Reciprocity of the coincidence-site lattice and the DSC lattice

1. Premises and conventions

A lattice Λ is the set of points Bn, where B is an invertible real 3×3 matrix whose columns are the basis vectors and n runs over all columns of three integers. Its primitive cell has the volume V(Λ) = |det B|. Vectors are columns, and ᵀ denotes the transpose.

The reciprocal lattice is defined without a factor 2π:

Λ* = { g : g·x is an integer for every x in Λ }.

Two crystals have the translation lattices Λ₁ and Λ₂, placed so that they share the origin. Three premises are made.

(i) The common points form a three-dimensional lattice, the coincidence-site lattice (CSL)
C = Λ₁ ∩ Λ₂.

(ii) The primitive cells have equal volumes, V(Λ₁) = V(Λ₂) = V.

(iii) The DSC lattice is the set of all sums of a vector of one lattice and a vector of the other,
D = Λ₁ + Λ₂ = { x₁ + x₂ : x₁ in Λ₁, x₂ in Λ₂ }.

The coincidence index is Σ = V(C)/V.

The set D has a geometric meaning. Shift the second lattice rigidly by t. A point p common to Λ₁ and Λ₂ + t satisfies p = x₁ and p = x₂ + t, so t = x₁ − x₂. Because −x₂ also belongs to Λ₂, t lies in D. Conversely, every t in D can be written as x₁ − x₂, and then p = x₁ is a common point. Once one common point p exists, another point r is common if and only if r − p lies in both Λ₁ and Λ₂, that is, in C. Hence a shift t leaves coincidences if and only if t lies in D, and the coincidences then form the original pattern C displaced by p.

2. Three lemmas

Lemma 1 (reciprocal basis). Λ* is the lattice with basis matrix (Bᵀ)⁻¹. Therefore V(Λ*) = 1/V(Λ) and (Λ*)* = Λ.

Proof. Since g·(Bn) = (Bᵀg)·n, this number is an integer for every integer column n if and only if Bᵀg has integer components m. Thus g = (Bᵀ)⁻¹m. The determinant of (Bᵀ)⁻¹ is 1/det B. Applying the operation B → (Bᵀ)⁻¹ twice returns B.

Lemma 2 (index and volume). If a three-dimensional lattice M is contained in Λ, the number of classes of Λ modulo M, written [Λ:M], is V(M)/V(Λ).

Proof. The basis matrix of M is BZ with an integer matrix Z. By the Smith normal form, Z = U S W, where U and W are integer matrices of determinant ±1 and S is diagonal with positive integers s₁, s₂, s₃. In the basis BU of Λ, the lattice M consists of the points whose coordinates are multiples of s₁, s₂, s₃. There are s₁s₂s₃ = |det Z| classes, and |det Z| = V(M)/V(Λ).

Lemma 3. D is a lattice.

Proof. By Lemma 2 the group Λ₁/C has the finite order N = V(C)/V. By Lagrange's theorem Nx₁ lies in C, and so in Λ₂, for every x₁ in Λ₁. Hence Λ₁ is contained in (1/N)Λ₂, and so is D. A subgroup of a lattice is discrete, and D contains the three-dimensional lattice Λ₁. A discrete group of translations that spans space is a lattice.

3. The reciprocity theorem

Theorem (Grimmer). The DSC lattice is the reciprocal of the CSL of the reciprocal lattices:

D = (Λ₁* ∩ Λ₂*)*.

Proof. Let g belong to D*. Both Λ₁ and Λ₂ are subsets of D, because each contains the zero vector. So g·x is an integer on Λ₁ and on Λ₂, and g lies in Λ₁* ∩ Λ₂*.

Conversely, let g lie in Λ₁* ∩ Λ₂*. For any x₁ + x₂ in D,
g·(x₁ + x₂) = g·x₁ + g·x₂
is a sum of two integers, so g lies in D*.

Both inclusions together give D* = Λ₁* ∩ Λ₂*. Since D is a lattice, Lemma 1 allows the reciprocal to be taken once more, which gives the theorem.

Companion statement. The CSL is the reciprocal of the DSC lattice of the reciprocal lattices:

C = (Λ₁* + Λ₂*)*.

Proof. The intersection Λ₁* ∩ Λ₂* = D* is a three-dimensional lattice, so Λ₁* and Λ₂* satisfy the premises of the theorem. Put them in the places of Λ₁ and Λ₂. The theorem then reads Λ₁* + Λ₂* = (Λ₁ ∩ Λ₂)* = C*, and the reciprocal of both sides is the statement.

4. Cell volumes

Send each x₂ in Λ₂ to its class modulo Λ₁ in D. Every element x₁ + x₂ of D has the same class as x₂, so this map reaches all classes. The vectors sent to the zero class are those of Λ₂ that also lie in Λ₁, which are the vectors of C. The homomorphism theorem therefore gives

[D:Λ₁] = [Λ₂:C].

By Lemma 2 the left side is V/V(D) and the right side is V(C)/V = Σ. Hence

V(C) = ΣV,  V(D) = V/Σ,  V(C) V(D) = V².

The first relation is the definition of Σ; the second is the derived one. The reciprocal lattices have the same coincidence index, because

V(Λ₁* ∩ Λ₂*)/V(Λ₁*) = V(D*) V = V/V(D) = Σ.

If the second crystal is a rotated copy, Λ₂ = RΛ₁ with RᵀR = 1, then (Rg)·(Rx) = g·x. So Λ₂* = RΛ₁*, and the reciprocal lattices are related by the same rotation.

5. Simple cubic lattice rotated about [001]

Let Λ₁ consist of the points a(m, n, l) with integers m, n, l. Take coprime integers p and q of opposite parity, put s = p² + q², which is odd, and rotate about [001] by the angle with

cos θ = (p² − q²)/s,  sin θ = 2pq/s.

The third coordinate is unaffected by the rotation. A point a(m, n) of the plane belongs to the rotated lattice if the inverse rotation gives integer coordinates, so s must divide both

(p² − q²)m + 2pqn  and  −2pqm + (p² − q²)n.

Modulo s one has p² ≡ −q². The first expression is then congruent to 2p(pm + qn) and the second to −2q(pm + qn). Since s is odd and p has no common factor with s, the first condition requires

pm + qn ≡ 0 (mod s),

and the second is then satisfied too. The number pm + qn takes all s residues, so one point in s is a coincidence and Σ = s.

The vectors u = (p, q, 0) and v = (−q, p, 0) satisfy the congruence, and they span a square of area s. Hence au, av and a(0, 0, 1) form a basis of C, and the in-plane CSL vectors have the length a√Σ.

The reciprocal lattice is again simple cubic, with spacing 1/a. Its CSL under the same rotation has the basis u/a, v/a, (0, 0, 1)/a. These vectors are mutually orthogonal, so the reciprocal basis follows by dividing each by its squared length. By the theorem, D has the basis

au/Σ,  av/Σ,  a(0, 0, 1).

The in-plane DSC vectors have the length a/√Σ, while the vector along the axis keeps the length a. The cell volume is a³/Σ, as Section 4 requires.

The coincidences form a square pattern wider than either lattice, while the DSC vectors au/Σ and av/Σ, marked by their end points, are shorter than the lattice spacing a. The plot shows part of the plane through the origin perpendicular to [001] for p = 2 and q = 1, so that Σ = 5 and θ = 53.13°. The line along u passes through the end of au/Σ and through the coincidences at ±au.

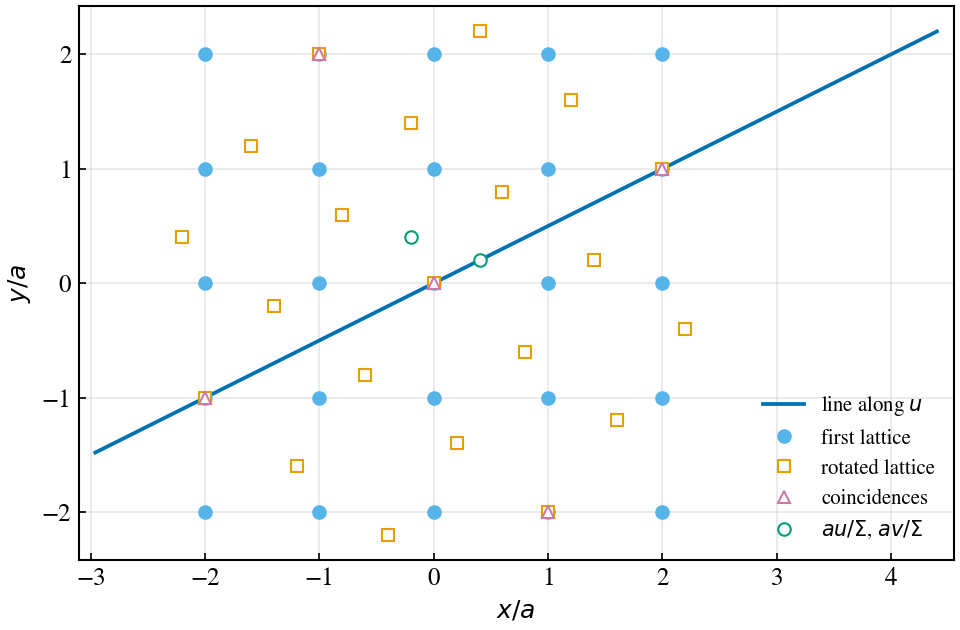

6. The Σ9 [110] rotation of a face-centred cubic lattice

Silicon is compiled in the diamond structure (Wing 2021). The translation lattice of this structure is face-centred cubic (fcc), and the two-atom basis does not enter the definitions of C and D. With the cubic cell edge a,

Λ₁ = { (a/2)(X₁, X₂, X₃) : integers X with X₁ + X₂ + X₃ even },  V = a³/4.

The rotation. Turn by θ in the right-handed sense about the unit vector (1, 1, 0)/√2, with tan(θ/2) = √2/4. Then cos θ = 7/9 and sin θ = 4√2/9, and Rodrigues' formula gives the matrix R with the rows

(8, 1, 4)/9,  (1, 8, −4)/9,  (−4, 4, 7)/9.

The reciprocal lattice. Write g = h/a. The products of g with the basis vectors (a/2)(0, 1, 1), (a/2)(1, 0, 1), (a/2)(1, 1, 0) are (h₂ + h₃)/2, (h₁ + h₃)/2, (h₁ + h₂)/2. If all three are integers, the sum of the last two minus the first is the integer h₁, and likewise h₂ and h₃ are integers. They must then have equal parity. So Λ₁* consists of the h/a with h₁, h₂, h₃ all even or all odd, and V(Λ₁*) = 4/a³.

The CSL of the reciprocal lattices. The vector h/a also lies in RΛ₁* if Rᵀh consists of integers of equal parity. The components of 9Rᵀh are

8h₁ + h₂ − 4h₃,  h₁ + 8h₂ + 4h₃,  4h₁ − 4h₂ + 7h₃.

With w = h₁ − h₂ + 4h₃ they are congruent to −w, w and 4w modulo 9. All three are divisible by 9 if and only if

h₁ − h₂ + 4h₃ ≡ 0 (mod 9).

Division by the odd number 9 preserves parity, and the three components have the parities of h₂, h₁ and h₃. Equal parity is therefore kept without a further condition.

The vector h = (1, 1, 1) gives w = 4, which has no common factor with 9, so w takes all nine residues on Λ₁*. The index is 9 and V(D*) = 36/a³. The three vectors

g₁ = (−1, 3, 1)/a,  g₂ = (−3, 1, 1)/a,  g₃ = (2, 0, 4)/a

satisfy the congruence and the parity rule, and their determinant is 36/a³. By Lemma 2 they form a basis of D*.

The DSC lattice. The reciprocal basis is d₁ = g₂×g₃/(g₁·g₂×g₃) with its cyclic permutations. This gives

d₁ = (a/18)(2, 7, −1),  d₂ = (a/6)(−2, −1, 1),  d₃ = (a/18)(1, −1, 4).

Their cell volume is a³/36 = V/9, so Σ = 9.

The result can be checked with Σ = 9. The vector d₃ is a sum of one vector from each crystal:

d₃ = R a(0, 1, 1) − (a/2)(1, 1, 2).

The multiple 9d₃ = (a/2)(1, −1, 4) lies in Λ₁, but 3d₃ does not. The order of d₃ modulo Λ₁ divides 9 and is neither 1 nor 3, so it is 9. Thus Λ₁ and d₃ together generate a lattice with nine classes modulo Λ₁, which is the whole of D because [D:Λ₁] = Σ = 9.

The CSL. The same congruence applies to X, since the components of 9RᵀX have the same form. Their sum is 13X₁ + 5X₂ + 7X₃, which has the parity of X₁ + X₂ + X₃, so the fcc rule is preserved. The vectors

(a/2)(1, 1, 0),  (a/2)(1, −1, 4),  (a/2)(3, −2, 1)

satisfy both rules. Their cell volume is 9a³/4. Since Σ = 9 and V = a³/4, this equals ΣV = V(C), and they form a basis of C.

An orthogonal description. Three mutually perpendicular vectors of D are

e₁ = d₃ = (a/18)(1, −1, 4),
e₂ = d₁ + d₂ = (a/9)(−2, 2, 1),
e₃ = d₁ − d₂ + d₃ = (a/2)(1, 1, 0).

Their lengths are a/(3√2), a/3 and a/√2. The box they span has the volume a³/18, twice that of the primitive cell, and its centre (e₁ + e₂ + e₃)/2 = d₁ + d₃ belongs to D. So D is body-centred in this box.

The fcc lattice has a box of the same kind, spanned by (a/2)(1, −1, 0), a(0, 0, 1) and (a/2)(1, 1, 0), with the centre (a/2)(1, 0, 1). Its edges are a/√2, a and a/√2. Passing from Λ₁ to D thus divides the two edges perpendicular to [110] by 3 = √Σ and leaves the edge along [110] unchanged.

The shortest DSC vector. A vector of D with no component along [110] is an integer combination of e₁ and e₂; if it is not zero, its length is at least |e₁|. Any other vector of D has a component along [110] of at least half of |e₃|, which is a/(2√2) and exceeds |e₁| = a/(3√2). So e₁ is a shortest nonzero vector of D. In Λ₁ the sum X₁² + X₂² + X₃² is even, hence at least 2 for a nonzero vector, and the shortest length is a/√2. The shortest DSC vector is one third of it.

7. Numerical illustration

The rotation angle is θ = 38.94°. It is fixed by the choice tan(θ/2) = √2/4 in Section 6. With this rotation, the length ratios found there follow from the fcc translation lattice and so hold for silicon in the diamond structure. For absolute lengths, take a model crystal of this structure with an assumed cell edge a = 0.54 nm.

Primitive cell volumes of the model:
crystal lattice, V = 0.0394 nm³
CSL, ΣV = 0.354 nm³
DSC lattice, V/Σ = 0.00437 nm³

Edges of the body-centred DSC box:
along [1 −1 4], |e₁| = 0.127 nm
along [−2 2 1], |e₂| = 0.180 nm
along [110], |e₃| = 0.382 nm

A rigid shift of the second lattice by e₁, of length 0.127 nm, therefore restores the full coincidence pattern. By the decomposition of d₃ in Section 6, the pattern then passes through the point −(a/2)(1, 1, 2) of the first lattice, at a distance of 0.661 nm from the origin.